# Soffer surfaces: a thick-film specularity used in a thin film

My starting film is Au, 200 nm thick at 300 K, with rms roughness $h$ = 0.15 nm on both surfaces. I model it as a free-electron metal with an assumed Fermi wavelength $\lambda_F$ = 0.5 nm and an assumed bulk mean free path $\lambda$ = 40 nm at this temperature. The numbers below therefore belong to the model, not to gold. I want the resistivity of this film, and also that of a film of 4 nm with the same surfaces and the same $\lambda$.

## Premises and film integral

The current flows along the film, whose thickness is $d$, and $\kappa=d/\lambda$. The angle $\theta$ lies between an electron's velocity and the film normal, and $u=|\cos\theta|$, so grazing electrons have small $u$. I use the linear Boltzmann equation with a spherical Fermi surface and one relaxation time. Both surfaces have the Soffer specularity for zero lateral correlation length,

$$p(u)=e^{-au^2},\qquad a=\left(\frac{4\pi h}{\lambda_F}\right)^2 .$$

The fraction $1-p$ leaves the surface without any memory of the field.

Let $g$ be the field-induced deviation of the distribution, divided by its bulk value. For electrons that have left the surface $z=0$, the Boltzmann equation reads $\lambda u\,dg/dz=1-g$, hence

$$g(z)=1-A\,e^{-z/(\lambda u)} .$$

By mirror symmetry, electrons arriving at $z=0$ have $g=1-AE$ with $E=e^{-\kappa/u}$. The surface condition $1-A=p(1-AE)$ gives

$$A=\frac{1-p}{1-pE}.$$

Averaging $g$ over the thickness gives

$$G(u)=1-\frac{u}{\kappa}\,\frac{(1-p)(1-E)}{1-pE}. \tag{1}$$

The current weight of a direction is the squared velocity component along the field. After the azimuthal average and normalisation it is $\tfrac32(1-u^2)$ on $0<u<1$, so

$$\frac{\sigma}{\sigma_0}=\frac32\int_0^1(1-u^2)\,G(u)\,du . \tag{2}$$

Here $\sigma_0=1/\rho_0$ is the bulk conductivity.

## Wrong attempt: its answer for the thin film is false

I start with the thick film. For $\kappa\gg1$ I drop $E$ in (1), and (2) becomes

$$\frac{\sigma}{\sigma_0}\simeq1-\frac{3}{2\kappa}\int_0^1(u-u^3)\,[1-p(u)]\,du .$$

A constant $p$ would give $1-3(1-p)/(8\kappa)$. I match the two and obtain

$$p_{\rm eff}=4\int_0^1(u-u^3)\,e^{-au^2}du=\frac{2\,(a-1+e^{-a})}{a^2}.$$

With $a$ = 14.2 this is $p_{\rm eff}$ = 0.131.

Next I turn to the film of 4 nm, where $\kappa$ = 0.100. The surfaces have not changed, so I keep their specularity and write

$$\frac{\sigma}{\sigma_0}=\frac32\int_0^1(1-u^2)\left[1-\frac{u}{\kappa}\,\frac{(1-p_{\rm eff})(1-E)}{1-p_{\rm eff}E}\right]du . \tag{W}$$

The integral is 0.241, and I conclude that $\rho/\rho_0$ = 4.14. **This answer is wrong.**

## The symptom

I ask how much current the grazing electrons carry when they keep their own $p(u)$. First, no direction can contribute negatively. In (1), $(1-p)/(1-pE)\le1$ because $E\le1$, and $1-E\le\kappa/u$. Hence $G\ge0$ for every $u$, and any part of the integral (2) is a lower bound on the whole.

I take the part with $u$ below 0.3, put $p(u)=e^{-au^2}$ into (1), and integrate. This part alone gives 0.292. The supposed total from (W) is 0.241, which is smaller. A part exceeds the whole, so (W) cannot be the conductivity of this film.

## The faulty line

The fault is line (W), where $p(u)$ was replaced by $p_{\rm eff}$ while $E$ was kept. The number $p_{\rm eff}$ is an average of $p(u)$ with the weight $4(u-u^3)$. That weight came from dropping $E$, which a thin film does not permit.

The two weights differ strongly at grazing angles. Directions with $u$ below $u_c$ receive the share $2u_c^2-u_c^4$ of the weight in $p_{\rm eff}$. For $u_c$ = 0.3 this is 17.2%. In the film of 4 nm the same directions carry 82.9% of the current. Their specularity $p(u)$ exceeds $p(u_c)$ = 0.278, whereas $p_{\rm eff}$ is 0.131. The constant therefore makes the surfaces too diffuse for the electrons that carry most of the thin film's current.

## Mended derivation

### Thick film

I keep $E$ this time and use the identity

$$\frac{(1-p)(1-E)}{1-pE}=(1-p)-\frac{E(1-p)^2}{1-pE}.$$

Then (2) splits into

$$\frac{\sigma}{\sigma_0}=1-L+X,\qquad L=\frac{3(1-p_{\rm eff})}{8\kappa}, \tag{3}$$

$$X=\frac{3}{2\kappa}\int_0^1(u-u^3)\,\frac{E(1-p)^2}{1-pE}\,du .$$

For $p_{\rm eff}$ I substitute $s=u^2$:

$$p_{\rm eff}=2\int_0^1(1-s)\,e^{-as}ds .$$

The two pieces are

$$\int_0^1e^{-as}ds=\frac{1-e^{-a}}{a},\qquad \int_0^1s\,e^{-as}ds=\frac{1-(1+a)e^{-a}}{a^2}.$$

Their difference is $(a-1+e^{-a})/a^2$, so

$$\boxed{\,p_{\rm eff}=\frac{2\,(a-1+e^{-a})}{a^2}\,}$$

The formula for $p_{\rm eff}$ in the attempt was therefore right. It tends to $1-a/3$ for small $a$ and to $2/a$ for large $a$.

The remainder $X$ fixes where the formula may be used. Since $E\le e^{-\kappa}$ and $(1-p)/(1-pE)\le1$,

$$0\le X\le e^{-\kappa}L .$$

For $\kappa\gg1$ the remainder is exponentially small compared with the surface loss $L$. Inverting (3) to first order in $\lambda/d$ gives the thick-film law

$$\frac{\rho}{\rho_0}=1+\frac{3\lambda\,(1-p_{\rm eff})}{8d}. \tag{4}$$

### Thin film

For $\kappa\ll1$ I leave $p(u)$ inside the integral. To find the leading term at fixed $a$, I set

$$u=\left(\frac{\kappa}{a}\right)^{1/3}x,\qquad y=\frac{\kappa}{u},\qquad q=1-p(u).$$

At fixed $x$ both $y$ and $q$ vanish as $\kappa\to0$, while $q/y\to x^3$. Equation (1) then gives

$$G\to1-\frac{q}{y+q}\to\frac{1}{1+x^3}.$$

The limit may be taken under the integral, because $G$ has an integrable bound. Rearranging (1) and using $1-E-yE\ge0$ gives

$$G\le\frac{e^y-1}{e^y-1+q}.$$

For $u\ge\kappa$ we have $y\le1$ and $e^y-1\le2y$. Also $q\ge cu^2$ with $c=1-e^{-a}$, since $1-e^{-as}$ is concave in $s$. Hence $G\le2\kappa/(2\kappa+cu^3)$, which in the variable $x$ is an integrable function independent of $\kappa$. For $u<\kappa$ the bound $G\le1$ suffices, as this interval shrinks to zero in $x$.

With $\int_0^\infty dx/(1+x^3)=2\pi/(3\sqrt3)$ the result is

$$\frac{\sigma}{\sigma_0}\to\frac{\pi}{\sqrt3}\left(\frac{\kappa}{a}\right)^{1/3}\qquad(\kappa\to0). \tag{5}$$

A constant $p<1$ behaves differently. For small $\kappa/u$, (1) then gives

$$G\simeq\frac{\kappa}{u}\,\frac{1+p}{2(1-p)} .$$

Integration from $u=\kappa$ to 1 yields the leading term

$$\frac{\sigma}{\sigma_0}\simeq\frac{3\kappa}{4}\,\frac{1+p}{1-p}\,\ln\frac1\kappa .$$

The interval $u<\kappa$ adds at most $3\kappa/2$, which lacks the logarithm. The ratio of (5) to this expression grows without limit as $\kappa\to0$. No fixed constant $p<1$ can therefore reproduce the Soffer surface in that limit.

For the film of 4 nm I evaluate (2) with $p(u)$ and obtain $\sigma/\sigma_0$ = 0.353, hence $\rho/\rho_0$ = 2.84. The leading term (5) gives $\sigma/\sigma_0$ = 0.348.

## Size of the error

I compare the full integral (2) with $p(u)$ and the same integral with the constant $p_{\rm eff}$.

| Thickness (nm) | $\kappa$ | $\rho/\rho_0$ with $p(u)$ | $\rho/\rho_0$ with constant $p_{\rm eff}$ |
|---|---|---|---|
| 200 | 5 | 1.07 | 1.07 |
| 4 | 0.100 | 2.84 | 4.14 |

In the film of 200 nm the replacement raises the resistivity by a fraction 1.34 × 10⁻⁵. Both versions share $1-L$ in (3) and differ in $X$ alone, which explains why the thick film does not reveal the slip. The first-order law (4) gives $\rho/\rho_0$ = 1.065 there, against 1.070 from the full integral.

In the film of 4 nm the same replacement makes the resistivity too high by 46.0%. The mended procedure is to use $p_{\rm eff}$ in (4) for $d\gg\lambda$, and to keep $p(u)$ inside (2) when the film is thin.

The two curves run together in thick films and separate as the film gets thinner, with the constant $p_{\rm eff}$ giving the higher resistivity. They show $\rho/\rho_0$ from the full integral (2) against $d$, once with $p(u)$ and once with $p_{\rm eff}$, at fixed $h$ = 0.15 nm, $\lambda_F$ = 0.5 nm and $\lambda$ = 40 nm.

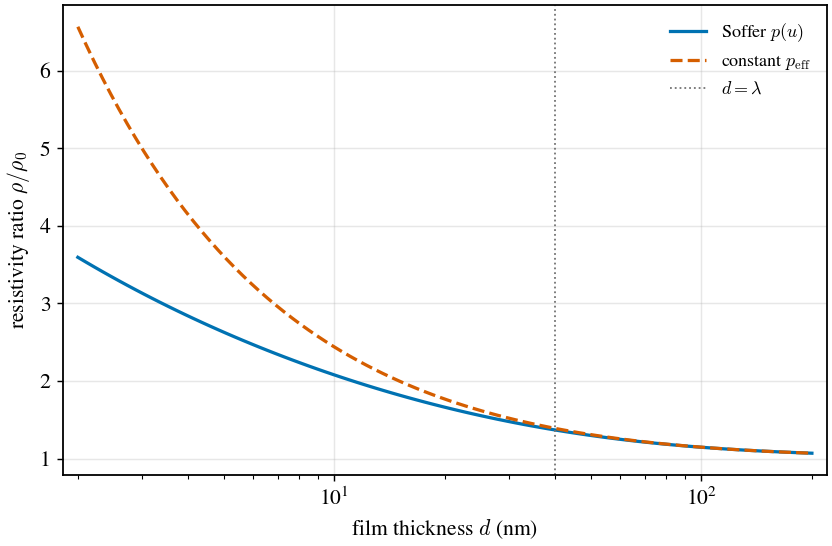

